The curves below belong to a model ferroelectric with a first-order transition, with round parameters that describe no particular material. Its uniform polarization $P$ obeys $E = a(T-T_0)P - bP^3 + cP^5$, where $E$ is the field, $T$ the temperature and $a$, $b$, $c$, $T_0$ are constants. The field changes slowly, and the sample stays in its state until that state becomes unstable. Nucleation, which would trigger the jumps earlier, is left out.

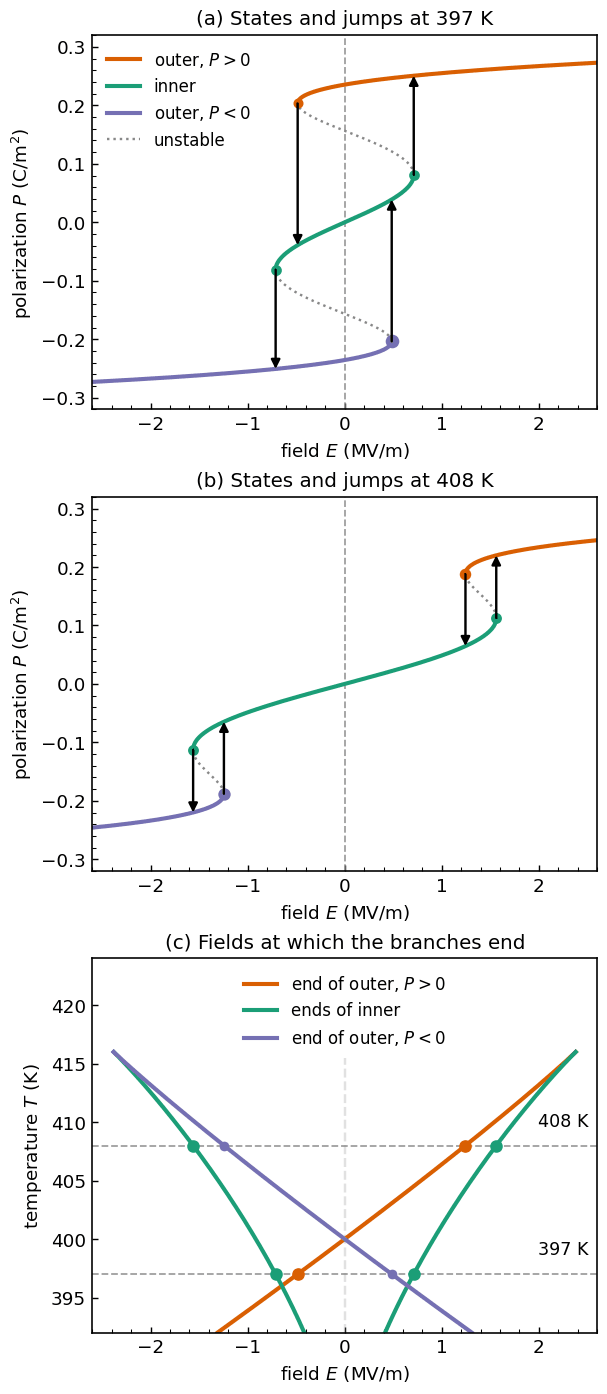

**1. At 397 K, a large positive field is lowered to zero and then reversed. How does the polarization switch?**

Follow the orange curve in (a) from the right. It crosses the dashed zero-field line without a break, so the sample keeps a remanent polarization, whose size you can read there. Only a negative field brings it to the orange dot, where the branch ends.

The arrow from that dot lands on the teal branch, because this branch extends further to the left. The sample therefore pauses in a weakly polarized state. A second jump, at about −0.7 MV/m, completes the reversal.

**2. At 408 K, would cycling between ±1.4 MV/m, starting from $P=0$, reveal hysteresis?**

No. In (b) the starting point lies on the teal branch, and both teal dots lie beyond ±1.4 MV/m. The sample moves back and forth along one curve, although an orange state also exists at +1.4 MV/m.

A larger amplitude gives access to that state. On the way back, the orange branch now ends while the field is still positive, and the sample drops to teal and passes reversibly through the origin. The result is two separate loops with no remanence. There are still two jumps per half cycle, as at 397 K; what has changed is the sign of the field at the first one.

**3. Which temperatures allow such separate loops?**

Panel (c) collects the fields of the dots at all temperatures. Remanence is lost when the orange line reaches zero field, which by symmetry is also where it meets the purple line. This crossing is the lower edge of the range.

The upper edge is at the two outer tips, where the orange and teal ends on the right, and the purple and teal ends on the left, merge. The unstable stretch between them has then shrunk to nothing, and above the tips each field has only one state. Reading both edges gives a range about 16 K wide.

**4. Does the two-stage reversal of question 1 survive at 394 K?**

Move left from zero field in (c) at that height. You now meet the teal line before the orange one; their order has switched at the crossing just below the 397 K line.

A sample on the orange branch does not notice that the teal branch has ended, since it is not there. But when its own branch ends, no intermediate state remains to catch it. It goes directly to the purple branch, and the polarization reverses in a single jump.

**5. Can the lines in (c) tell you the polarization at the dots, although (c) has no polarization axis?**

Yes, through their slopes. Heating changes the field at a branch end in two ways: directly through $a(T-T_0)P$, and through the shift of the dot along the curve. At a branch end the curve $E(P)$ has $dE/dP=0$, so the second contribution vanishes to first order. What remains is

$$\frac{dE_{\text{end}}}{dT}=aP_{\text{end}},\qquad a=0.8\ \mathrm{MV\,m\,C^{-1}\,K^{-1}}.$$

Between the two marked temperatures, 11 K apart, the orange end moves from about −0.5 to 1.25 MV/m:

$$P_{\text{end}}\approx\frac{1.75}{11\times0.8}\approx0.20\ \mathrm{C/m^2}.$$

The right-hand teal end moves from about 0.7 to 1.55 MV/m, which gives $0.85/(11\times0.8)\approx0.10\ \mathrm{C/m^2}$. These are averages over the interval; check them against the heights of the orange and upper teal dots in (a) and (b).

The same rule explains the shape of the tips. From (a) to (b), the orange and upper teal dots approach each other in height. Where they merge they share one polarization, and therefore one slope in (c). The two lines must meet tangentially, forming a cusp.